\section*{Two-dimensional Richardson law: limits and scaling}

\subsection*{Model and dimensions}
Electrons cross a contact edge of width $W$ in a parabolic two-dimensional band, with principal masses $m$ along the edge and $m_x$ across it. The degeneracy is $g=2g_v$, for spin and $g_v$ equally oriented valleys. At the barrier top the band minimum lies $\Phi$ above the source Fermi level, and forward-moving states have the source's Fermi occupation at temperature $T$. Tunnelling and reflection are excluded. Currents are magnitudes; $q$ is the elementary charge.

The quantities $h$, $m$ and $kT$ supply a time $h/kT$ and a length $\lambda$, hence a scale of current per width:
\begin{equation}
\lambda=\frac{h}{\sqrt{2\pi mkT}},\qquad J_0=\frac{gq\,kT}{h\lambda}.
\end{equation}
Barrier, bias $V$, width and nonparabolicity $a$ enter through $\phi=\Phi/kT$, $u=qV/kT$, $w=W/\lambda$ and $b=akT$. We start from one-way flow with $w\to\infty$ and $b=0$, then vary one ratio at a time.

\subsection*{Barrier height}
The flux is $gq\int v_xf\,dp_x\,dp_y/h^2$ over $v_x>0$, with occupation $f$. Since $v_x\,dp_x=dE$, the mass $m_x$ drops out. At energy $E$ above the barrier top, $|p_y|<p(E)=\sqrt{2mE}$, so
\begin{equation}\label{eq:flux}
J=\frac{gq}{h^2}\int_0^\infty\frac{2p(E)\,dE}{1+e^{\phi+E/kT}}.
\end{equation}
For $\phi\gg1$, expanding in $e^{-\phi}$ gives $J=J_R(1-2^{-3/2}e^{-\phi}+\dots)$, with the Richardson law
\begin{equation}
J_R=J_0e^{-\phi}=\frac{2g_vq}{h^2}\sqrt{2\pi m}\,(kT)^{3/2}e^{-\Phi/kT}.
\end{equation}
For $\phi\ll-1$, the Sommerfeld expansion gives
\begin{equation}
J=\frac{4J_0|\phi|^{3/2}}{3\sqrt\pi}\left(1+\frac{\pi^2}{8\phi^2}+\dots\right),
\end{equation}
whose leading term is independent of temperature. We place the crossover at $J/J_R=9/10$, which by Eq.~\eqref{eq:flux} occurs at $\phi=$ 1.10. The following sections take $\phi\gg1$.

\subsection*{Bias}
Lowering the drain Fermi level by $qV\ge0$ at fixed $\Phi$ leaves a reverse flow $J_Re^{-u}$:
\begin{equation}
J_{\rm net}=J_R(1-e^{-u}).
\end{equation}
Small bias gives $J_Ru(1-u/2+\dots)$, so the zero-bias conductance per width is $G=qJ_R/kT$. Large bias saturates the current at $J_R$, with relative deficit $e^{-u}$. The asymptotes meet at $u=1$.

\subsection*{Width}
Hard side walls create modes at $E_n=n^2h^2/(8mW^2)$ above the unconfined band minimum. Each carries $(gqkT/h)e^{-\phi-E_n/kT}$, so
\begin{equation}
\frac{J}{J_R}=\frac1w\sum_{n=1}^\infty e^{-\pi n^2/4w^2}
=1-\frac1{2w}+2e^{-4\pi w^2}+\dots,
\end{equation}
where Poisson summation gives the large-$w$ form. A wide contact thus loses $\lambda/2$ of effective width. For small $w$,
\begin{equation}
\frac{J}{J_R}=\frac{e^{-\pi/4w^2}}{w}\left(1+e^{-3\pi/4w^2}+\dots\right),
\end{equation}
so the barrier rises by $E_1$. The crossover, $E_1=kT$, lies at $w=\sqrt\pi/2$. Quartering the mass halves $J_R$ and doubles the crossover width.

\subsection*{Nonparabolicity}
For an isotropic band with $p^2=2mE(1+aE)$ and $a>0$, Eq.~\eqref{eq:flux} gives
\begin{equation}
\frac{J}{J_R}=\frac{2}{\sqrt\pi}\int_0^\infty\sqrt{x(1+bx)}\,e^{-x}\,dx.
\end{equation}
Expanding the root yields $1+3b/4+\dots$ for small $b$ and $2\sqrt{b/\pi}\,[1+1/(2b)+\dots]$ for large $b$. The prefactor therefore changes from $T^{3/2}$ to $T^2$; the asymptotes meet at $b=\pi/4$.

\subsection*{Numbers}
For a model of few-layer InSe at 200 K, assume $m/m_e=$ 0.15, $g_v=$ 1, $\Phi=$ 100 meV, $W=$ 50 nm and $a=$ 0.5 eV$^{-1}$. The results belong to this model: $\lambda=$ 13.6 nm, $J_0=$ 98.1 $\mu$A/$\mu$m, $J_R=$ 0.296 $\mu$A/$\mu$m and $G=$ 17.2 $\mu$S/$\mu$m. The bias crossover is 17.2 mV.

\begin{center}
\begin{tabular}{lll}
Ratio & Crossover & Leading correction to $J_R$ \\ \hline
$\phi=$ 5.80 & $\Phi=$ 19.0 meV & −0.11\,\% \\
$w=$ 3.67 & $W=$ 12.1 nm & −13.6\,\% \\
$b=$ 0.00862 & $a=$ 45.6 eV$^{-1}$ & +0.65\,\% \\
\end{tabular}
\end{center}

Of these three corrections, the finite width gives the largest.

The current per width approaches the Richardson value only slowly in wide contacts and collapses once $E_1$ exceeds $kT$, below $W=$ 12.1 nm for the InSe model. The curves show the full mode sum $J/J_R$ against $W$ at 200 K with $b=0$, for $m/m_e=$ 0.15 and for four times and a quarter of that mass, each divided by its own $J_R$. Since only $W/\lambda$ enters, each quartering of the mass shifts the curve to twice the width.

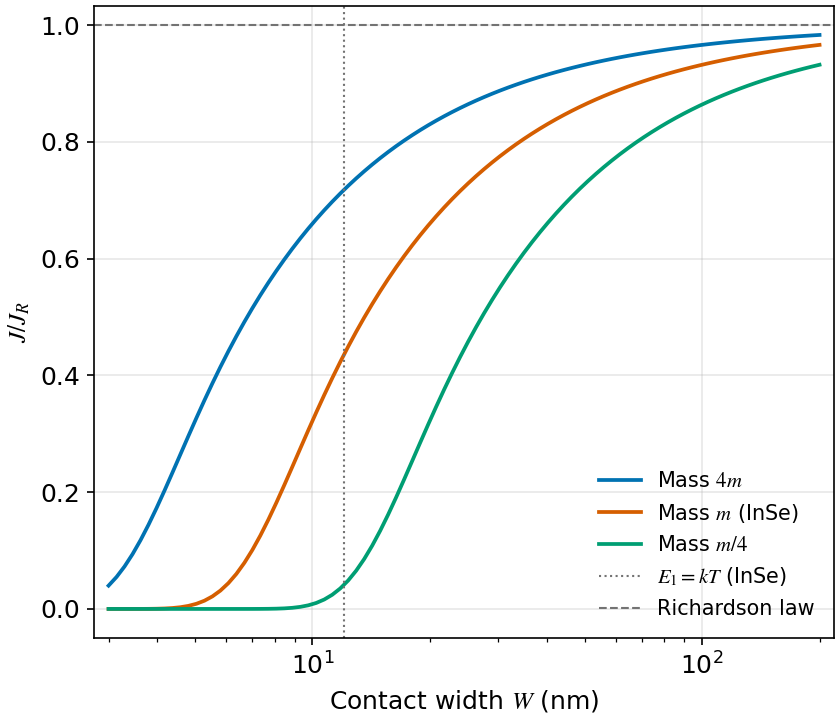

